For the three-dimensional uniform electron gas of density $n$, the longitudinal and transverse exchange–correlation kernels have the infinite-frequency, long-wavelength limits

$$f_L(\infty)=\frac1n\left(2t_c+\frac{4}{15}u\right),\qquad f_T(\infty)=\frac1n\left(\frac23t_c-\frac{2}{15}u\right).\tag{1}$$

Here $u$ is the Coulomb energy per electron, and $t_c=t-t_0$ is the excess of the kinetic energy per electron, $t$, over its value $t_0$ in the noninteracting gas of the same density.

**1. At "uniform electron gas": the premises**

Hartree atomic units are used: energies are in hartree, $E_h$, and lengths in bohr, $a_0$. There are $N$ nonrelativistic electrons in a periodic cube of volume $V$, with $n=N/V=3/(4\pi r_s^3)$. A rigid neutralising background removes the $k=0$ term of the instantaneous Coulomb interaction, so that $H=K+W$ with

$$K=\sum_i\frac{p_i^2}{2},\qquad W=\frac12\sum_{i\ne j}w(\mathbf r_{ij}),\qquad w(\mathbf r)=\frac1V\sum_{\mathbf k\ne0}v_k\,e^{i\mathbf k\cdot\mathbf r},\tag{2}$$

where $v_k=4\pi/k^2$ and $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$. The temperature is zero. The ground state $|0\rangle$ is assumed nondegenerate, spin-unpolarised, invariant under translations and inversion, and isotropic in the thermodynamic limit. That limit is taken first and is assumed to commute with the sums over excited states below. The energy per electron is assumed twice differentiable in $n$.

The static structure factor $S(k)$ is defined through

$$P(\mathbf k)=\Big\langle\sum_{i\ne j}e^{i\mathbf k\cdot\mathbf r_{ij}}\Big\rangle=\begin{cases}N\,[S(k)-1],&\mathbf k\ne0,\\ N(N-1),&\mathbf k=0.\end{cases}\tag{3}$$

We assume that $t$ is finite, that $S$ is bounded and that $\int_0^\infty k^2|S-1|\,dk$ converges. The last two premises make $\int_0^\infty|S-1|\,dk$ converge too. Averaging $W$ and replacing $V^{-1}\sum_{\mathbf k}$ by an integral gives

$$u=\frac12\int\frac{d^3k}{(2\pi)^3}\,v_k\,[S(k)-1]=\frac1\pi\int_0^\infty[S(k)-1]\,dk.\tag{4}$$

The noninteracting reference gas fills a Fermi sphere of radius $k_F=(3\pi^2n)^{1/3}$ and has $t_0=3k_F^2/10$.

**2. At "longitudinal and transverse": what the kernels are**

A scalar potential exerts a longitudinal force, so the transverse kernel needs a vector potential for its definition. Absorb the charge into $\mathbf A$, replace $\mathbf p$ by $\mathbf p+\mathbf A$, and take $\mathbf A=A\,\hat{\mathbf e}\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ plus its complex conjugate, with $\mathbf q\ne0$. The real unit vector $\hat{\mathbf e}$ is parallel to $\mathbf q$ in the channel $\alpha=L$ and perpendicular to it in the channel $\alpha=T$. Isotropy keeps the channels separate. The field couples to the adjoint of the paramagnetic current

$$J=\frac12\sum_i\left\{\hat{\mathbf e}\cdot\mathbf p_i,\;e^{-i\mathbf q\cdot\mathbf r_i}\right\}.\tag{5}$$

The full particle current density also contains the term $n\mathbf A$. Write its amplitude as $j=\chi_\alpha A$. First-order perturbation theory, with excited states $|\nu\rangle$, excitation energies $\omega_\nu>0$ and $\omega$ in the upper half plane, gives

$$\chi_\alpha=n+\frac1V\sum_\nu\left[\frac{|\langle\nu|J^\dagger|0\rangle|^2}{\omega-\omega_\nu}-\frac{|\langle\nu|J|0\rangle|^2}{\omega+\omega_\nu}\right].$$

Inversion turns $J$ into $-J^\dagger$, so the two weights are equal when summed over each energy level. Therefore

$$\chi_\alpha(q,\omega)=n+\frac1V\sum_\nu|\langle\nu|J^\dagger|0\rangle|^2\,\frac{2\omega_\nu}{\omega^2-\omega_\nu^2}.\tag{6}$$

Let $\chi_\alpha^0$ be the same function for the noninteracting gas. The kernels are defined by

$$\frac1{\chi_\alpha^0}-\frac1{\chi_\alpha}=\frac{q^2}{\omega^2}\left[v_q\,\delta_{\alpha L}+f_\alpha(q,\omega)\right].\tag{7}$$

Equivalently, noninteracting electrons carry the true current when their vector potential is $A+(q^2/\omega^2)(v_q\delta_{\alpha L}+f_\alpha)\,j$. The term $v_q$ is the Hartree field, which is longitudinal because it is the gradient of a potential.

**3. At the factor $q^2/\omega^2$: why $f_L$ is also the density kernel**

The density component $\rho=\sum_ie^{-i\mathbf q\cdot\mathbf r_i}$ obeys the continuity equation $[\rho,H]=qJ_L$. Taking matrix elements of its adjoint gives

$$q\,\langle\nu|J_L^\dagger|0\rangle=\omega_\nu\langle\nu|\rho^\dagger|0\rangle.\tag{8}$$

For $B=\rho$ or $B=J$, expand the double commutator and insert a complete set of states. Inversion symmetry again equates the weights of $B$ and $B^\dagger$, leaving

$$\big\langle[[B,H],B^\dagger]\big\rangle=2\sum_\nu\omega_\nu\,|\langle\nu|B^\dagger|0\rangle|^2.\tag{9}$$

For $B=\rho$ the left side is $q\langle[J_L,\rho^\dagger]\rangle=Nq^2$, which is the f-sum rule. The density response $\chi_{nn}$ is the sum in (6) with $\rho$ in place of $J$ and without the constant $n$. Insert in it

$$\frac{1}{\omega^2-\omega_\nu^2}=\frac1{\omega^2}\left(1+\frac{\omega_\nu^2}{\omega^2-\omega_\nu^2}\right).$$

The first piece gives $nq^2/\omega^2$ by the f-sum rule, and the second is converted by (8). The result is $\chi_{nn}=(q^2/\omega^2)\chi_L$. The longitudinal case of (7) thus reads $1/\chi_{nn}^0-1/\chi_{nn}=v_q+f_L$, the defining equation of the scalar kernel of time-dependent density functional theory.

**4. At "$\infty$": which limit, and why the third moment**

We take $\omega\to\infty$ along the imaginary axis at fixed $q$, and $q\to0$ afterwards. This order is part of the definition of $f_\alpha(\infty)$.

With $\omega=iy$, each term of $\omega^2(\chi_\alpha-n)$ carries the factor $y^2/(y^2+\omega_\nu^2)$, which increases to 1. The weights are nonnegative, so monotone convergence gives

$$\chi_\alpha=n+\frac{M_\alpha}{\omega^2}+o(\omega^{-2}),\qquad M_\alpha=\frac2V\sum_\nu\omega_\nu|\langle\nu|J^\dagger|0\rangle|^2=\frac1V\big\langle[[J,H],J^\dagger]\big\rangle.\tag{10}$$

The last equality is (9), and comments 5 and 6 show that $M_\alpha$ is finite. By (8),

$$q^2M_L=\frac2V\sum_\nu\omega_\nu^3\,|\langle\nu|\rho^\dagger|0\rangle|^2.$$

The first moment of the longitudinal current spectrum, times $q^2$, is therefore the third moment of the density spectrum.

Inverting (10) gives $1/\chi_\alpha=1/n-M_\alpha/(n^2\omega^2)+o(\omega^{-2})$. The term $1/n$ is the same with and without interaction and drops out of (7). Comparing the terms in $\omega^{-2}$ leaves

$$f_\alpha(q,\infty)=\frac{M_\alpha-M_\alpha^0}{n^2q^2}-v_q\,\delta_{\alpha L}.\tag{11}$$

The double commutator is linear in $H$, so $M_\alpha=M_\alpha^K+M_\alpha^W$, with one part from each term of (2).

**5. At the coefficients 2 and 2/3: the kinetic commutator**

Both $J$ and $K$ are sums of one-electron operators, so their double commutator can be evaluated for one electron. On a plane wave,

$$J^\dagger|\mathbf p\rangle=\hat{\mathbf e}\cdot(\mathbf p+\tfrac12\mathbf q)\,|\mathbf p+\mathbf q\rangle,\qquad J|\mathbf p\rangle=\hat{\mathbf e}\cdot(\mathbf p-\tfrac12\mathbf q)\,|\mathbf p-\mathbf q\rangle.$$

These two steps change the kinetic energy by $\pm\mathbf p\cdot\mathbf q+q^2/2$. The double commutator contains one $J$ and one $J^\dagger$ in every term, so it is diagonal in $\mathbf p$, with eigenvalue

$$\sum_\pm\left[\hat{\mathbf e}\cdot(\mathbf p\pm\tfrac12\mathbf q)\right]^2\left(\pm\mathbf p\cdot\mathbf q+\tfrac12q^2\right)=2(\hat{\mathbf e}\cdot\mathbf p)(\hat{\mathbf e}\cdot\mathbf q)(\mathbf p\cdot\mathbf q)+q^2(\hat{\mathbf e}\cdot\mathbf p)^2+\tfrac14q^2(\hat{\mathbf e}\cdot\mathbf q)^2.$$

The average is taken in the interacting ground state, where isotropy gives $\langle p_ap_b\rangle=\frac23t\,\delta_{ab}$ for the Cartesian components. In the longitudinal channel the first two terms contribute $\frac43tq^2$ and $\frac23tq^2$. In the transverse channel $\hat{\mathbf e}\cdot\mathbf q=0$ removes the first and third terms. Hence

$$M_L^K=n\left(2tq^2+\tfrac14q^4\right),\qquad M_T^K=\tfrac23\,n\,t\,q^2.\tag{12}$$

The noninteracting moments $M_\alpha^0$ are these expressions with $t_0$ in place of $t$. The subtraction in (11) cancels the $q^4$ term and replaces $t$ by $t_c$.

**6. At the missing Hartree term: the Coulomb commutator**

Write $\partial_i=\hat{\mathbf e}\cdot\nabla_i$. Since $J$ is of first order in derivatives, its commutator with a function of the positions is again such a function: $[J,W]=-i\sum_ie^{-i\mathbf q\cdot\mathbf r_i}\partial_iW$. Commuting this with $J^\dagger$ gives

$$[[J,W],J^\dagger]=\sum_{i,j}e^{-i\mathbf q\cdot\mathbf r_{ij}}\,\partial_i\partial_jW-i(\hat{\mathbf e}\cdot\mathbf q)\sum_i\partial_iW.$$

The last sum vanishes because $W$ is unchanged when all electrons are translated together. With $w''=(\hat{\mathbf e}\cdot\nabla)^2w$, the diagonal terms are $\partial_i^2W=\sum_{j\ne i}w''(\mathbf r_{ij})$ and the others are $\partial_i\partial_jW=-w''(\mathbf r_{ij})$. Since $w''$ is even,

$$[[J,W],J^\dagger]=\sum_{i\ne j}\left[1-\cos(\mathbf q\cdot\mathbf r_{ij})\right]w''(\mathbf r_{ij}).\tag{13}$$

Insert the Fourier series (2) and use (3). The two exponentials in the cosine contribute equally, as the substitution $\mathbf k\to-\mathbf k$ shows, so

$$M_\alpha^W=\frac{4\pi}{V^2}\sum_{\mathbf k\ne0}\phi(\mathbf k)\left[P(\mathbf k-\mathbf q)-P(\mathbf k)\right],\qquad\phi(\mathbf k)=\frac{(\hat{\mathbf e}\cdot\mathbf k)^2}{k^2}.$$

The term $\mathbf k=\mathbf q$ contains $P(0)=N(N-1)$, which is of order $N^2$, and must be separated before the sum becomes an integral. It tends to $4\pi n^2\phi(\mathbf q)=n^2q^2v_q\delta_{\alpha L}$. In the rest, $0\le\phi\le1$ and $S-1$ is absolutely integrable, so the variable may be shifted by $\mathbf q$ in the part containing $P(\mathbf k-\mathbf q)$:

$$M_\alpha^W=n^2q^2v_q\,\delta_{\alpha L}+4\pi n\int\frac{d^3k}{(2\pi)^3}\,[S(k)-1]\left[\phi(\mathbf k+\mathbf q)-\phi(\mathbf k)\right].\tag{14}$$

The separated term cancels the Hartree term in (11).

**7. At the opposite signs of $u$: one angular average serves both channels**

Let $x=q/k$, and let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. In the longitudinal channel $\phi(\mathbf k+\mathbf q)=(\mu+x)^2/D$, with $D=1+x^2+2x\mu$. Substituting $\mu+x=(D+x^2-1)/(2x)$ gives

$$\phi(\mathbf k+\mathbf q)=\frac{1}{4x^2}\left[D+2(x^2-1)+\frac{(x^2-1)^2}{D}\right].$$

Averaged over the direction of $\mathbf k$, $D$ becomes $1+x^2$, $1/D$ becomes $(2x)^{-1}\ln|(1+x)/(1-x)|$, and $\phi(\mathbf k)$ becomes $1/3$. The average of $\phi(\mathbf k+\mathbf q)-\phi(\mathbf k)$ is therefore

$$h(x)=\frac5{12}-\frac1{4x^2}+\frac{(1-x^2)^2}{8x^3}\ln\left|\frac{1+x}{1-x}\right|,\tag{15}$$

with $h(1)=1/6$ by continuity.

Summed over three orthogonal choices of $\hat{\mathbf e}$, $\phi$ equals 1 for any nonzero argument. The longitudinal average and the two transverse averages of the difference thus add to zero. The transverse ones are equal by rotational symmetry about $\mathbf q$, so each is $-h/2$.

Define

$$\Lambda(q)=\frac2\pi\int_0^\infty[S(k)-1]\,\frac{h(q/k)}{(q/k)^2}\,dk.$$

The integral term in (14) is then $nq^2\Lambda$ in the longitudinal channel and $-nq^2\Lambda/2$ in the transverse one. Adding (12) gives the third-moment sum rule,

$$\frac2V\sum_\nu\omega_\nu^3|\langle\nu|\rho^\dagger|0\rangle|^2=nq^2\left[4\pi n+2tq^2+\tfrac14q^4+q^2\Lambda(q)\right],$$

and (11) becomes

$$n f_L(q,\infty)=2t_c+\Lambda(q),\qquad n f_T(q,\infty)=\tfrac23t_c-\tfrac12\Lambda(q).\tag{16}$$

**8. At 4/15: taking $q\to0$ under the integral**

For $x<1$ the logarithm in (15) is $2(x+x^3/3+x^5/5+\dots)$. The last term of (15) is then $1/(4x^2)-5/12+2x^2/15+O(x^4)$, and

$$h(x)=\tfrac2{15}x^2+O(x^4).$$

At any $q>0$ the integral includes wave numbers $k<q$, which this expansion does not cover, so a bound is needed. The function $h(x)/x^2$ is continuous and tends to $2/15$ as $x\to0$. It tends to zero as $x\to\infty$, because $0\le\phi\le1$ implies $|h|\le2/3$. It is therefore bounded, and a constant times $|S-1|$ dominates the integrand for every $q$. Dominated convergence and (4) give

$$\lim_{q\to0}\Lambda(q)=\frac2\pi\cdot\frac2{15}\int_0^\infty[S(k)-1]\,dk=\frac4{15}\,u.$$

Inserting this in (16) proves (1).

**9. At $t_c$ and $u$: the virial theorem separates them**

At fixed $N$, measure all lengths in units of $r_s$. The cube then has a fixed size and $H=\tilde K/r_s^2+\tilde W/r_s$, where $\tilde K$ and $\tilde W$ do not depend on $r_s$. For the energy per electron, $\varepsilon=t+u$, the Hellmann–Feynman theorem gives

$$r_s\frac{d\varepsilon}{dr_s}=-2t-u,\qquad\text{so that}\qquad t=-\frac{d(r_s\varepsilon)}{dr_s}.$$

Define the exchange–correlation energy per electron by $\varepsilon_{xc}=\varepsilon-t_0$. Since $t_0\propto r_s^{-2}$, it satisfies $-d(r_st_0)/dr_s=t_0$. Subtraction yields

$$t_c=-\frac{d(r_s\varepsilon_{xc})}{dr_s},\qquad u=\varepsilon_{xc}-t_c.\tag{17}$$

**10. At the powers $n^{1/3}$ and $n^{2/3}$: the same result as density derivatives**

From $r_s\propto n^{-1/3}$ follows $r_s\,d/dr_s=-3n\,d/dn$. With a prime for $d/dn$, (17) becomes $t_c=3n\varepsilon_{xc}'-\varepsilon_{xc}$ and $u=2\varepsilon_{xc}-3n\varepsilon_{xc}'$. The product rule rewrites these as

$$\frac{t_c}{n}=3n^{1/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{1/3}},\qquad\frac un=-3n^{2/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{2/3}}.$$

Substitution in (1) gives

$$f_L(\infty)=-\frac45\,n^{2/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{2/3}}+6\,n^{1/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{1/3}},\tag{18}$$

$$f_T(\infty)=\frac25\,n^{2/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{2/3}}+2\,n^{1/3}\frac{d}{dn}\frac{\varepsilon_{xc}}{n^{1/3}}.\tag{19}$$

In each formula the first term is the Coulomb part and the second is the kinetic part. Equations (1), (18) and (19) hold under the premises of comment 1, with the order of limits fixed in comment 4.

**11. At the signs: what the variational principle adds**

For the filled Fermi sphere, $1-S(k)$ is the fractional overlap of two such spheres displaced by $k$. With $z=k/(2k_F)$, this is $1-\frac32z+\frac12z^3$ for $z\le1$ and zero beyond. Equation (4) then gives the exchange energy

$$\varepsilon_x=-\frac{3k_F}{4\pi}.$$

Because $\varepsilon_x\propto1/r_s$, it contributes nothing to $t_c$ in (17).

The Fermi sphere minimises the kinetic energy, so $t_c\ge0$. Used as a trial state, it gives $\varepsilon_{xc}\le\varepsilon_x<0$, and hence $u<0$. By (1), $f_T(\infty)$ is positive, while $f_L(\infty)$ is negative if $t_c/|u|<2/15$ and positive if the inequality is reversed.

A second trial state is the ground state at density $n$, scaled uniformly to a density $\tilde n$. Its energy per volume, less that of the noninteracting gas at $\tilde n$, is

$$\tilde n\left[t_c\,(\tilde n/n)^{2/3}+u\,(\tilde n/n)^{1/3}\right].$$

The second derivative of this expression at $\tilde n=n$ is $(\frac{10}9t_c+\frac49u)/n$, which by (1) equals $f_L(\infty)-\frac43f_T(\infty)$. The trial curve lies on or above $\tilde n\,\varepsilon_{xc}(\tilde n)$ and touches it at $\tilde n=n$, so its curvature there cannot be smaller:

$$f_L(\infty)-\frac43f_T(\infty)\ \ge\ \frac{d^2(n\varepsilon_{xc})}{dn^2}.\tag{20}$$

**12. At the numbers: a uniform-gas model of sodium**

Let the conduction electrons of sodium be represented by a uniform gas with the given value $r_s$ = 3.93. Its density is 0.00393 $a_0^{-3}$, or 2.65 × 10²² cm⁻³. Write $\varepsilon_{xc}=\varepsilon_x+\varepsilon_c$ and assume the model correlation energy

$$\varepsilon_c=-C\ln Q,\qquad Q=1+\frac b{r_s}+\frac b{r_s^2},$$

with the assumed parameters $C$ = 0.016 $E_h$ and $b$ = 20. The values below belong to this model. Equation (17) gives

$$t_c=C\left[\ln Q-\frac{b/r_s+2b/r_s^2}{Q}\right],$$

and then $u$ and the two kernels follow from (17) and (1).

| Quantity | With $\varepsilon_c=0$ | With the model $\varepsilon_c$ |
|---|---|---|
| $\varepsilon_{xc}$ in $E_h$ | −0.1166 | −0.1486 |
| $t_c$ in $E_h$ | 0 | 0.0153 |
| $u$ in $E_h$ | −0.1166 | −0.1639 |
| $2t_c/n$ in $E_ha_0^3$ | 0 | 7.81 |
| $4u/(15n)$ in $E_ha_0^3$ | -7.90 | -11.11 |
| $f_L(\infty)$ in $E_ha_0^3$ | -7.90 | -3.31 |
| $f_T(\infty)$ in $E_ha_0^3$ | 3.95 | 8.16 |

The ratio $t_c/|u|$ is 0.0936, below $2/15$, so $f_L(\infty)$ is negative: the kinetic term cancels 70 percent of the Coulomb term. In $f_T(\infty)$ the two terms are both positive and add. The left side of (20) is -14.19 $E_ha_0^3$ and the right side is -14.72 $E_ha_0^3$, so the model satisfies the inequality at this density. Converted from atomic units, its limits are $f_L(\infty)$ = −13.3 eV Å³ and $f_T(\infty)$ = 32.9 eV Å³.

The kernels $f_L(\infty)$ and $f_T(\infty)$ of (1) are plotted against $r_s$, both with $\varepsilon_c=0$ and with the model $\varepsilon_c$ at fixed $C$ = 0.016 $E_h$ and $b$ = 20. With exchange alone they grow in magnitude as $r_s^2$ and obey $f_T(\infty)=-\frac12f_L(\infty)$. Correlation raises both, but $f_L(\infty)$ stays negative over the range shown, and at the density of sodium the transverse kernel is the larger in magnitude.

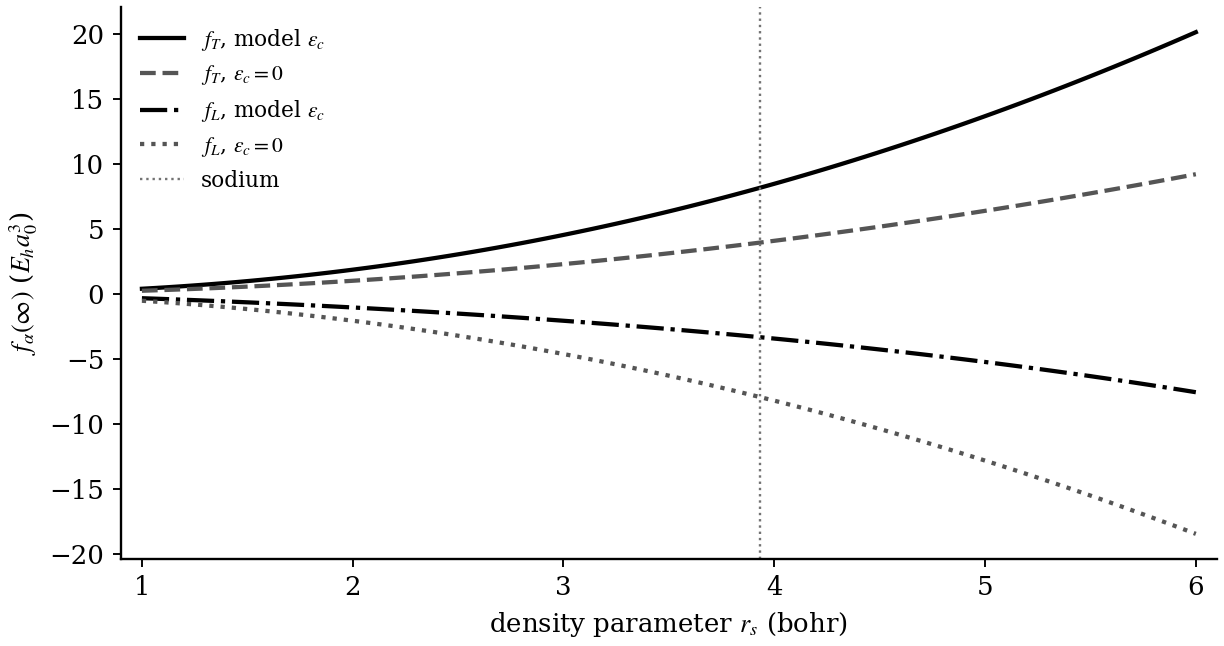

